The levels aren't settling at a finite energy, and chain C isn't heading for "0.8 eV". The vertical axis has no unit: it shows the factor by which the energy changes when you add one cell. A flat stretch below 1 therefore means that the energy keeps shrinking, by the same factor each time.

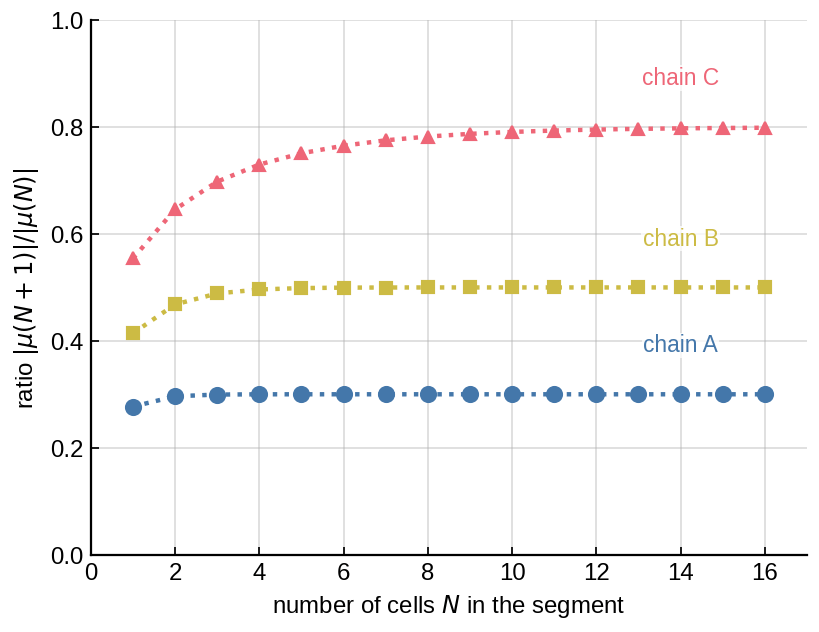

So the chain whose level falls fastest is the one with the lowest curve. The plateau also tells you something about the bonds.

These are tight-binding chains with two orbitals per cell, A and B. The hopping is $w$ inside a cell and a stronger $s$ between cells. Each segment is cut out at strong bonds, and $\mu(N)$ is its eigenvalue closest to the middle of the gap, measured from there.

**Reading the right-hand side.** Cutting a strong bond leaves a state at each end of the segment. For the left one, which lives on the A orbitals, the contributions arriving at each B orbital from its two neighbours must cancel:

$$w\,a_n+s\,a_{n+1}=0 .$$

The amplitude thus changes by a factor $-w/s$ per cell. In a long segment, $|\mu|$ comes from the weak coupling between the two end states, so it shrinks by $q=w/s$ for each added cell. **The plateau height is the hidden parameter $q$.** Read it off for each chain.

**Checking it on the left-hand side.** The first point compares one cell with two, which you can solve by hand. One cell gives $|\mu(1)|=w$. Two cells form a row of four orbitals with bonds $w, s, w$, and mirror symmetry reduces the problem to

$$|\mu(2)|^2+s\,|\mu(2)|-w^2=0 .$$

Call the first plotted ratio $\rho=|\mu(2)|/|\mu(1)|$. Substituting $|\mu(2)|=\rho w$ and dividing by $ws$ gives

$$q=\frac{\rho}{1-\rho^2}.$$

For chain B, the first yellow square is at about 0.41, so $q\approx0.41/(1-0.17)\approx0.49$. Compare that with the level where the squares end up: they agree within reading error.

Now try chain C, where the climb is longest. Put the height of the leftmost red triangle into the formula, then look at the far right of the same curve. The smallest segments already contain the number that the curve takes many more cells to reveal.

Two things to keep in mind when you use this:

- The curves give only the ratio $w/s$. Doubling both hoppings doubles every energy and leaves every point where it is, so you need one actual energy to get $w$ and $s$ separately.
- The shrinking level belongs to a segment with ends. The infinite, uncut chain has no level at midgap, even though $\mu(N)$ converges there.